# Notes on the Fermi-surface formula for the wind tensor

$$Z^{w}_{ab}=\tau\sum_{k}\delta(\varepsilon_k-E_F)\,\langle k|\frac{\partial V}{\partial R_a}|k\rangle\,v_b(k)$$

**What the symbols mean.** The elementary charge is $e>0$, so an electron carries $-e$. The atom sits at $\mathbf R$, and the wind force on it in a field $\mathbf E$ is written $F^w_a=e\sum_b Z^w_{ab}E_b$. A negative diagonal element therefore means a force against the field, along the electron drift. The sum over $k$ includes bands and spin.

**What is assumed.**

1. The electrons are independent and move in a real, spin-independent potential energy $V(\mathbf r,\mathbf R)$. This is a given function of both arguments, with screening included in it. The atom is a classical particle.
2. Far from the defect the host has Bloch states with $\varepsilon_{-k}=\varepsilon_k$ and velocity $\mathbf v=\nabla_k\varepsilon_k/\hbar$. One relaxation time $\tau$ describes their return to equilibrium.
3. The state $|k\rangle$ consists of an incoming Bloch wave $k$ and the outgoing waves that the defect makes from it. It is normalised like the Bloch wave, to one electron in the volume $\Omega$.
4. The density matrix is diagonal in these states. The occupation $f_k$ of $|k\rangle$ is that of its incoming wave. Bound states, if present, keep their equilibrium occupation.
5. The field is weak, uniform and steady, and the temperature tends to zero.

The wind force is the part of the force that comes from the change of $f_k$ in the field. The field's direct pull on the ion and its distortion of the states are counted separately.

## Note 1: why the force is an expectation value

The electronic Hamiltonian depends on $\mathbf R$ through $V$. For a classical atom coupled to quantum electrons, Ehrenfest's equation of motion gives the force from the electrons in the states $|k\rangle$:

$$F_a=-\sum_k f_k\,\langle k|\frac{\partial V}{\partial R_a}|k\rangle .$$

No energy has been differentiated here. The energy $\varepsilon_k$ of a scattering state is fixed by its incoming wave and does not depend on $\mathbf R$. Its derivative is zero, while the expectation value need not be, as Note 5 shows.

## Note 2: the sign of the shifted distribution

Write $f_k=f_0(\varepsilon_k)+g_k$. The field drives $\hbar\dot{\mathbf k}=-e\mathbf E$. In the steady state, drift and relaxation balance:

$$-\frac{e}{\hbar}\,\mathbf E\cdot\nabla_k f_0=-\frac{g_k}{\tau}.$$

To first order in $\mathbf E$ the drift term contains $f_0$ alone, and $\nabla_k f_0=\hbar\mathbf v\,f_0'(\varepsilon_k)$. Hence

$$g_k=e\tau\,\mathbf E\cdot\mathbf v\,f_0'(\varepsilon_k)\;\to\;-e\tau\,\mathbf E\cdot\mathbf v\,\delta(\varepsilon_k-E_F),$$

because $-f_0'$ tends to a delta function at zero temperature. States that move against the field gain electrons, as the negative charge requires.

## Note 3: the two minus signs cancel

Put $g_k$ in place of $f_k$ in the force:

$$F^w_a=-\sum_k g_k\langle k|\frac{\partial V}{\partial R_a}|k\rangle
=e\sum_b\Big[\tau\sum_k\delta(\varepsilon_k-E_F)\langle k|\frac{\partial V}{\partial R_a}|k\rangle v_b(k)\Big]E_b .$$

The bracket is $Z^w_{ab}$, which proves the formula. One minus sign came from the force and the other from the distribution.

The volume drops out as well. The electron density of one state near the atom scales as $1/\Omega$, and the number of states per energy scales as $\Omega$.

## Note 4: why outgoing waves matter

Let $M_a(k)$ be the matrix element with outgoing scattered waves, and $\tilde M_a(k)$ the one with incoming scattered waves. Since $V$ is real, complex conjugation turns an outgoing state of label $k$ into an incoming one of label $-k$. The operator $\partial V/\partial R_a$ is real too, so $\tilde M_a(k)=M_a(-k)$.

The energy is even in $k$ and the velocity is odd. Replacing $M_a$ by $\tilde M_a$ therefore reverses the sign of the whole tensor. The boundary condition in premise 3 fixes the direction of the wind.

## Note 5: a boundary atom worked out

Take a model metal with free electrons of mass $m$ and a symmetric tilt boundary. The axes are $t$ (tilt axis), $p$ (in the boundary plane, perpendicular to $t$) and $n$ (boundary normal). The atom at the origin has neighbours at $\pm d_1$ along $t$ and $\pm d_2$ along $p$. Each of the five scatters through a contact potential $U\delta(\mathbf r-\mathbf R_j)$. The scattering is kept to second order in $U$.

**The matrix element.** Let $|k_0\rangle$ be the plane wave, $\mathbf q=\mathbf k-\mathbf k'$, and $\mathbf d_j$ the five positions, with $\mathbf d_0=0$. The scattering state is $|k\rangle=|k_0\rangle+G^+V|k_0\rangle$ to first order. The factors needed are

$$\langle k_0|\frac{\partial V}{\partial R_a}|k'_0\rangle=-iq_a\frac{U}{\Omega},\qquad
\langle k'_0|V|k_0\rangle=\frac{U}{\Omega}\sum_j e^{i\mathbf q\cdot\mathbf d_j}=\frac{U}{\Omega}\sum_j\cos(\mathbf q\cdot\mathbf d_j).$$

The sines cancel because the neighbours come in opposite pairs. The first-order matrix element vanishes, since it has $\mathbf q=0$. The second-order matrix element is twice the real part of the product with

$$\frac{1}{\varepsilon_k-\varepsilon_{k'}+i0}=\mathcal P\frac{1}{\varepsilon_k-\varepsilon_{k'}}-i\pi\delta(\varepsilon_k-\varepsilon_{k'}).$$

The principal part gives an imaginary product and drops out. What remains is

$$M_a(k)=-\frac{2\pi U^2}{\Omega^2}\sum_{k'}\delta(\varepsilon_k-\varepsilon_{k'})\,q_a\sum_j\cos(\mathbf q\cdot\mathbf d_j),$$

where $k'$ has the spin of $k$.

**The sum over states.** Let $g_F=mk_F/(2\pi^2\hbar^2)$ be the density of states per spin and volume at $E_F$. Angle brackets denote independent averages over the directions of $\mathbf k$ and $\mathbf k'$ on the Fermi sphere. Then

$$Z^w_{ab}=-4\pi\tau U^2g_F^2\sum_j\langle q_av_b\cos(\mathbf q\cdot\mathbf d_j)\rangle .$$

Exchanging $\mathbf k$ and $\mathbf k'$ reverses $\mathbf q$ and leaves the cosine unchanged. So $q_av_b$ may be replaced by $\tfrac12q_a(v_b-v_b')=\hbar q_aq_b/(2m)$:

$$Z^w_{ab}=-\frac{2\pi\hbar\tau U^2g_F^2}{m}\sum_j\langle q_aq_b\cos(\mathbf q\cdot\mathbf d_j)\rangle .$$

**The average.** The mean of $e^{i\mathbf k\cdot\mathbf d}$ over directions is $\sin x/x$ with $x=k_Fd$. Hence $\langle\cos(\mathbf q\cdot\mathbf d)\rangle=h(x)$ with $h(x)=(\sin x/x)^2$. Two derivatives with respect to $\mathbf d$ bring down $-q_aq_b$, so

$$\langle q_aq_b\cos(\mathbf q\cdot\mathbf d)\rangle=\frac{2k_F^2}{3}\Big[L(x)\,\hat d_a\hat d_b+T(x)\,(\delta_{ab}-\hat d_a\hat d_b)\Big],$$

$$L(x)=-\tfrac32h''(x),\qquad T(x)=-\tfrac32\frac{h'(x)}{x}.$$

Both functions tend to 1 as $x\to0$, which gives the atom's own term.

**The tensor.** The golden rule gives one centre the cross-section $\sigma=m^2U^2/(\pi\hbar^4)$. With $n_e=k_F^3/(3\pi^2)$ and $v_F=\hbar k_F/m$, the atom's own term is

$$Z_1=-n_ev_F\tau\sigma .$$

All $\mathbf d_j$ lie along the axes, so the tensor is diagonal. With $x_i=k_Fd_i$,

$$\begin{aligned}
Z_{tt}&=Z_1\,[1+2L(x_1)+2T(x_2)],\\
Z_{pp}&=Z_1\,[1+2T(x_1)+2L(x_2)],\\
Z_{nn}&=Z_1\,[1+2T(x_1)+2T(x_2)].
\end{aligned}$$

## Note 6: numbers for the model boundary

The assumed parameters are $k_F=$ 17 nm$^{-1}$, $\tau=$ 10 fs, $U=$ 0.01 eV nm$^3$, $d_1=$ 0.28 nm and $d_2=$ 0.4 nm, with the free-electron mass for $m$. The results belong to this model metal.

The cross-section is $\sigma=$ 0.00548 nm$^2$, the mean free path is $v_F\tau=$ 19.7 nm, and the atom's own term is $Z_1=$ −17.9.

| Direction | Factor from neighbours | Wind element |
|---|---|---|
| $t$, tilt axis | 1.21 | −21.7 |
| $p$, in plane | 0.979 | −17.5 |
| $n$, boundary normal | 1.01 | −18.0 |

All three elements are negative, so the force follows the electron drift. The largest magnitude belongs to the tilt axis.

$d_1$, the neighbour distance along the tilt axis, is varied in the plot of the three factors $Z_{aa}/Z_1$, with $k_F=$ 17 nm$^{-1}$ and $d_2=$ 0.4 nm held fixed. The factor for $t$ swings above and below 1, while those for $p$ and $n$ change much less. The tilt axis therefore has the largest magnitude only in some ranges of $d_1$, one of which contains the model boundary.

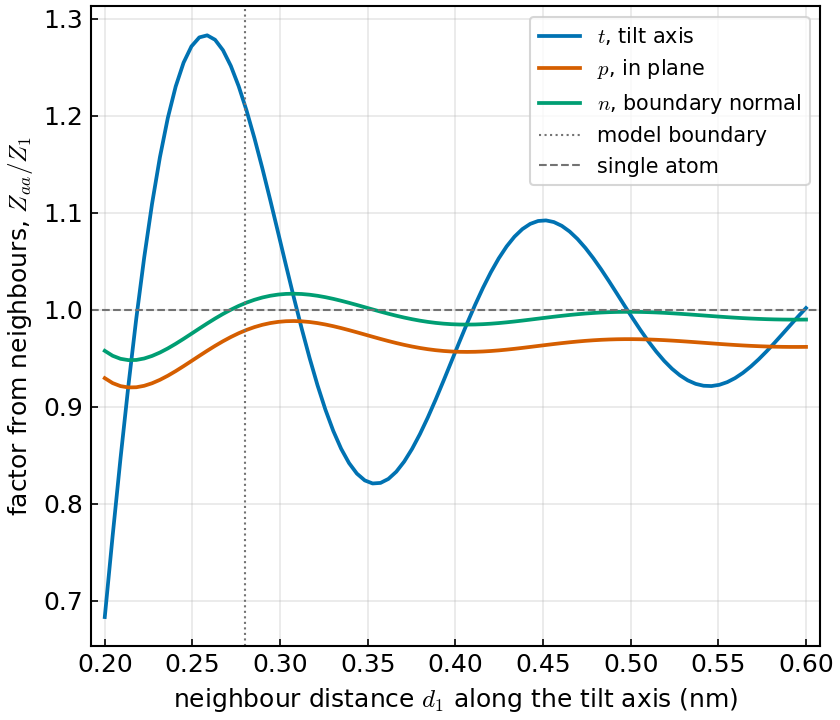

To turn this into a force, insert $g_k$ into the current density. For free electrons this gives $J=n_ee^2\tau E/m$. With the current along $t$,

$$F^w_t=eZ_{tt}E=\frac{mJ}{n_ee\tau}\,Z_{tt}=-\frac{\hbar k_F\sigma J}{e}\,[1+2L(x_1)+2T(x_2)].$$

The relaxation time cancels at fixed current density. For $J=$ 10⁶ A/cm$^2$ the field is 214 V/m, and the wind force on the model boundary atom is **−7.43 × 10⁻¹⁶ N**, directed against the current.